# Linear-cascade sputtering yield: 3 keV Ne⁺ on a model aluminium target

## Problem

A beam of Ne⁺ ions of energy $E$ = 3 keV and current density $j$ = 1 mA/cm² falls at normal incidence on a flat target that fills the depths $x>0$. The ion has atomic number $Z_1$ = 10 and mass $M_1$ = 20.18 amu. The target atoms are aluminium, with $Z_2$ = 13 and $M_2$ = 26.98 amu. The target is modelled as a random medium with the assumed parameters below, and all numerical results are those of this model.

| Assumed parameter | Symbol | Value |
|---|---|---|
| Atomic density | $N$ | 60 nm⁻³ |
| Height of the surface barrier | $U$ | 3.5 eV |
| Constant of the atom–atom cross section | $C_0$ | 0.018 nm² |
| Length in the ion–atom potential | $d$ | 0.006 nm |
| Surface deposition factor | $\alpha$ | 0.25 |

The elementary charge is $e$ = 1.602 × 10⁻¹⁹ C, and $e^2/4\pi\varepsilon_0$ = 1.440 eV nm.

The model has six premises.

1. **Linear cascade.** Collisions are classical, binary and elastic, and each takes place between a moving particle and an atom at rest. No energy goes to electrons or to binding in the bulk.
2. **Ion–atom collisions.** The potential is the Coulomb repulsion multiplied by a screening factor $d/r$:
$$V(r)=\frac{K}{r^2},\qquad K=\frac{Z_1Z_2e^2d}{4\pi\varepsilon_0}.$$
3. **Atom–atom collisions.** A target atom of energy $W$ transfers an energy $T$ with the power cross section $d\sigma=C_mW^{-m}T^{-1-m}\,dT$, taken at $m=0$:
$$d\sigma=C_0\,\frac{dT}{T},\qquad 0<T\le W.$$
4. **Deposited energy.** One ion leaves the mean energy $F_D(x)\,dx$ in atomic motion between the depths $x$ and $x+dx$. At the surface $F_D(0)=\alpha NS_n(E)$, where $S_n=\int T\,d\sigma$ is the nuclear stopping cross section of the ion.
5. **Slow atoms.** Their directions are isotropic, and their path length is distributed in depth in proportion to $F_D(x)$. Their flux at $x=0$ is that of an unbounded medium, and the low-energy form of their spectrum is used for all $W>U$.
6. **Planar barrier.** An atom that crosses the surface loses the energy $U$ from its motion along the normal and keeps its momentum parallel to the surface.

**Tasks**

(a) Derive $S_n$ and evaluate $F_D(0)$. Find the share of $S_n$ that goes into recoils with $T>10U$.

(b) A target atom is set in motion with energy $W_0$. Derive the path length per unit energy travelled by all atoms of its cascade at energies $W\ll W_0$.

(c) Derive the sputtering yield $Y$, the mean number of atoms ejected per ion. Show that it does not depend on $N$, and evaluate it.

(d) Find the distribution of the ejected atoms in energy and direction, their most probable energy and their median energy. What fraction of $Y$ comes from values of $W$ above the largest energy that the ion can transfer?

(e) Find the speed at which the surface recedes if the density stays at $N$ and the implanted neon takes up no volume.

## Solution

### (a) Stopping cross section and deposited energy

The energy in the centre-of-mass frame and the largest energy transfer, reached in a head-on collision, are

$$E_c=\frac{M_2}{M_1+M_2}E=1.72\ \text{keV},\qquad T_{\max}=\frac{4M_1M_2}{(M_1+M_2)^2}E=2.94\ \text{keV}.$$

A deflection through the centre-of-mass angle $\Theta$ transfers $T=T_{\max}\sin^2(\Theta/2)$. The strength of the potential is

$$K=10\times 13\times 1.440\ \text{eV nm}\times 0.006\ \text{nm}=1.123\ \text{eV nm}^2.$$

The distance of closest approach in a head-on collision follows from $V(b)=E_c$ and is $b=\sqrt{K/E_c}$ = 25.6 pm.

At impact parameter $p$, the potential and the centrifugal term both vary as $1/r^2$, so the turning point is $r_0=\sqrt{p^2+b^2}$. The classical scattering integral gives

$$\Theta=\pi-2p\int_{r_0}^{\infty}\frac{dr}{r^2\sqrt{1-r_0^2/r^2}}=\pi\left(1-\frac{p}{r_0}\right).$$

Put $u=p/r_0$, which runs from 0 to 1. Then

$$T=T_{\max}\cos^2\frac{\pi u}{2},\qquad p^2=\frac{b^2u^2}{1-u^2},\qquad 2\pi p\,dp=\pi b^2\,\frac{2u\,du}{(1-u^2)^2}.$$

The stopping cross section becomes

$$S_n=\int_0^\infty T\,2\pi p\,dp=\pi b^2T_{\max}J,\qquad J=\int_0^1\frac{2u\cos^2(\pi u/2)}{(1-u^2)^2}\,du. \tag{1}$$

Since $2u/(1-u^2)^2$ is the derivative of $1/(1-u^2)$, integration by parts followed by partial fractions gives

$$J=-1+\frac{\pi}{2}\int_0^1\frac{\sin\pi u}{1-u^2}\,du=\frac{\pi}{4}\left[2\,\mathrm{Si}(\pi)-\mathrm{Si}(2\pi)\right]-1=0.7952,$$

where $\mathrm{Si}(z)=\int_0^z(\sin t/t)\,dt$. The product $b^2T_{\max}$ equals $4KM_1/(M_1+M_2)$, so for this potential the ion energy cancels from $S_n$:

$$S_n=4\pi JK\,\frac{M_1}{M_1+M_2}=4\pi\times 0.7952\times 1.123\ \text{eV nm}^2\times 0.4279=4.80\ \text{eV nm}^2. \tag{2}$$

The ion loses $NS_n$ = 288 eV per nanometre of path. By premise 4,

$$F_D(0)=0.25\times 60\ \text{nm}^{-3}\times 4.80\ \text{eV nm}^2=\mathbf{72.0}\ \text{eV/nm}.$$

Transfers above $10U$ = 35 eV belong to $u<u_c$, where

$$u_c=\frac{2}{\pi}\arccos\sqrt{\frac{10U}{T_{\max}}}=0.930.$$

Ending the integral in (1) at $u_c$, evaluating it numerically and dividing by $J$ gives the share of $S_n$ carried by these recoils: **89 %**.

### (b) Path-length spectrum of the cascade

By premise 3, a target atom of energy $W$ loses per unit path the mean energy

$$N\int_0^W T\,\frac{C_0\,dT}{T}=NC_0W=\frac{W}{\ell},\qquad \ell=\frac{1}{NC_0}=0.926\ \text{nm}.$$

Let $L(W)\,dW$ be the mean total path travelled by all atoms of the cascade, the first one included, while their energies lie between $W$ and $W+dW$. The mean number of collisions made at energies in $dW'$ with transfers in $dT$ is then $NL(W')\,dW'\,C_0\,dT/T$.

Fix an energy level $W<W_0$. At the start, the whole energy $W_0$ belongs to an atom above this level. At the end, all of it belongs to atoms below the level. An atom below the level cannot produce one above it, because its collision partners are at rest. The energy carried down through the level, summed over all collisions, therefore equals $W_0$.

A collision of an atom with energy $W'>W$ can carry energy through the level in two ways:

- The struck atom takes the energy $T$, which lies below the level if $T<W$.
- The incident atom keeps the energy $W'-T$, which lies below the level if $T>W'-W$.

Weighting each of these energies with the cross section gives

$$C_0\int_0^W T\,\frac{dT}{T}+C_0\int_{W'-W}^{W'}(W'-T)\,\frac{dT}{T}=C_0W'\ln\frac{W'}{W'-W},$$

because the term $C_0W$ from the first integral cancels a term $-C_0W$ from the second. The energy balance is thus

$$NC_0\int_W^{W_0}L(W')\,W'\ln\frac{W'}{W'-W}\,dW'=W_0\qquad\text{for each }W<W_0. \tag{3}$$

For $W\ll W_0$ we send the upper limit to infinity. The integral then contains no energy scale other than $W$, and we seek a power law $L=AW^{-n}$. With $z=W/W'$, equation (3) becomes

$$NC_0A\,W^{2-n}\int_0^1 z^{\,n-3}\left[-\ln(1-z)\right]dz=W_0.$$

The right side is independent of $W$, which requires $n=2$. Expanding the logarithm evaluates the remaining integral:

$$\int_0^1\frac{-\ln(1-z)}{z}\,dz=\sum_{k=1}^{\infty}\frac{1}{k^2}=\frac{\pi^2}{6}.$$

Hence $A=6W_0/(\pi^2NC_0)$, and

$$\boxed{L(W)=\frac{6}{\pi^2}\,\frac{W_0}{NC_0W^2}}\qquad (W\ll W_0). \tag{4}$$

Since $1/NC_0$ is a length, $L$ has the unit nm/eV, as a path per unit energy must.

### (c) The yield

**Flux at the surface.** In a linear cascade the path lengths due to different recoils add. Equation (4) is proportional to $W_0$, so the sum depends on the total energy given to the recoils and not on how it is divided among them. By premise 5, the path length in a layer $dx$ follows from (4) on replacing $W_0$ by $F_D(x)\,dx$. Per ion it is $\Phi(x,W)\,dW\,dx$, with

$$\Phi(x,W)=\frac{6}{\pi^2}\,\frac{F_D(x)}{NC_0W^2}. \tag{5}$$

Let $\theta$ be the angle between an atom's velocity and the outward normal. Isotropy assigns the fraction $d\Omega/4\pi$ of the path length to the solid angle $d\Omega$. Each outward crossing of the layer contributes a path $dx/\cos\theta$. Dividing the path length by this amount gives the number of atoms per ion that reach the surface from inside:

$$d^2\nu=\Phi(0,W)\,\cos\theta\,\frac{d\Omega}{4\pi}\,dW. \tag{6}$$

**Escape condition.** The energy of the motion along the normal is $W\cos^2\theta$. By premise 6 the atom escapes if $W\cos^2\theta>U$, that is, if $W>U$ and $\cos\theta>\sqrt{U/W}$. With $\mu=\cos\theta$, the integral over this cone of directions is

$$\int_{\text{cone}}\cos\theta\,\frac{d\Omega}{4\pi}=\frac12\int_{\sqrt{U/W}}^{1}\mu\,d\mu=\frac14\left(1-\frac{U}{W}\right).$$

**Energy integral.** The yield is the integral of (6) over all escaping atoms:

$$Y=\frac{6F_D(0)}{\pi^2NC_0}\cdot\frac14\int_U^\infty\left(1-\frac UW\right)\frac{dW}{W^2}.$$

The integral equals $1/U-1/(2U)=1/(2U)$. The result is Sigmund's formula,

$$\boxed{Y=\frac{3}{4\pi^2}\,\frac{F_D(0)}{NC_0U}=\frac{3}{4\pi^2}\,\frac{\alpha S_n(E)}{C_0U}}. \tag{7}$$

It holds for a linear, isotropic cascade with $m=0$ below a planar barrier, as specified in premises 1 and 3 to 6. Premise 2 enters through the value of $S_n$ alone.

The density cancels because the energy deposited per depth, $\alpha NS_n$, is proportional to $N$, while the length $\ell$ that sets the paths of the slow atoms is proportional to $1/N$. Their product is $F_D(0)\,\ell=\alpha S_n/C_0$ = 66.7 eV, and $Y$ is $3/4\pi^2$ times the ratio of this energy to $U$.

**Value.** Inserting (2) and the assumed parameters,

$$Y=\frac{3\times 0.25\times 4.80\ \text{eV nm}^2}{4\pi^2\times 0.018\ \text{nm}^2\times 3.5\ \text{eV}}=\mathbf{1.45}\ \text{atoms per ion}.$$

The units eV nm² cancel, leaving a pure number.

### (d) Energies and directions of the ejected atoms

Let $E_s$ and $\theta_s$ be the energy and the polar angle outside the target. Premise 6 gives

$$E_s=W-U,\qquad E_s\cos^2\theta_s=W\cos^2\theta-U,$$

and leaves the azimuth unchanged. The escape cone maps onto the whole outer hemisphere. Differentiating the second relation at fixed $W$ gives

$$\cos\theta\,d\Omega=\frac{E_s}{E_s+U}\,\cos\theta_s\,d\Omega_s.$$

Insert this and $dW=dE_s$ into (6), and use (5) and (7):

$$\frac{d^2Y}{dE_s\,d\Omega_s}=\frac{3F_D(0)}{2\pi^3NC_0}\,\frac{E_s\cos\theta_s}{(E_s+U)^3}=Y\cdot\frac{2UE_s}{(E_s+U)^3}\cdot\frac{\cos\theta_s}{\pi}. \tag{8}$$

The last two factors integrate to 1 over energy and over the hemisphere respectively. The emission therefore follows a cosine law at each energy.

The derivative of $E_s/(E_s+U)^3$ is $(U-2E_s)/(E_s+U)^4$, so the most probable energy is

$$E_{\text{peak}}=\frac U2=\mathbf{1.75}\ \text{eV}.$$

The fraction of the atoms ejected with energies below $E_s$ is

$$P(E_s)=\int_0^{E_s}\frac{2Uy}{(y+U)^3}\,dy=\left(\frac{E_s}{E_s+U}\right)^2. \tag{9}$$

Setting $P=1/2$ gives the median,

$$E_{\text{med}}=(1+\sqrt2)\,U=\mathbf{8.45}\ \text{eV}.$$

No recoil can have more energy than $T_{\max}$, whereas the integral leading to (7) runs to infinity. By (9), the part with $W>T_{\max}$ makes up the fraction

$$1-P(T_{\max}-U)=\frac{2U}{T_{\max}}-\left(\frac{U}{T_{\max}}\right)^2$$

of $Y$, which is **0.24 %**.

The yield per unit energy, $dY/dE_s=2YUE_s/(E_s+U)^3$, is (8) integrated over the outer hemisphere and is plotted for $U$ = 3.5 eV and $Y$ = 1.45. It rises linearly from zero, peaks at 1.75 eV and then falls slowly, approaching a $1/E_s^2$ law for $E_s\gg U$. This long tail puts the median, 8.45 eV, far above the peak, and by (9) 17 % of the atoms leave with energies above $10U$, where the plot ends.

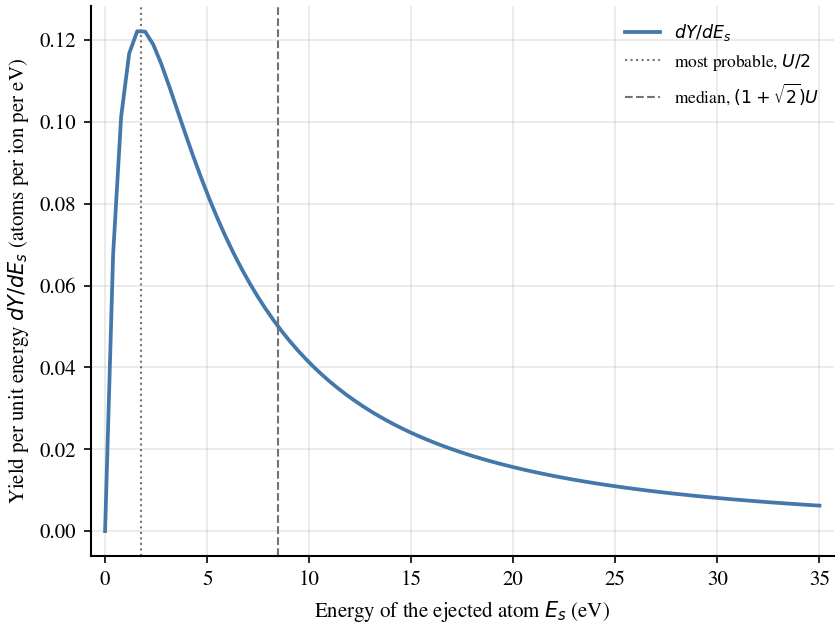

### (e) Recession of the surface

Each ion carries the charge $e$, so the ion flux is $j/e$ = 6.24 × 10¹⁵ cm⁻² s⁻¹, or 62.4 nm⁻² s⁻¹. In a time $t$ the beam removes $Yjt/e$ atoms per unit area. A layer of thickness $vt$ holds $Nvt$ atoms per unit area. Equating the two gives

$$v=\frac{Y}{N}\,\frac{j}{e}=\frac{1.45\times 62.4\ \text{nm}^{-2}\,\text{s}^{-1}}{60\ \text{nm}^{-3}}=\mathbf{1.51}\ \text{nm/s}.$$

At fixed $j$, $\alpha$, $S_n$, $C_0$ and $U$, the yield is independent of the atomic density and the recession speed is proportional to $1/N$.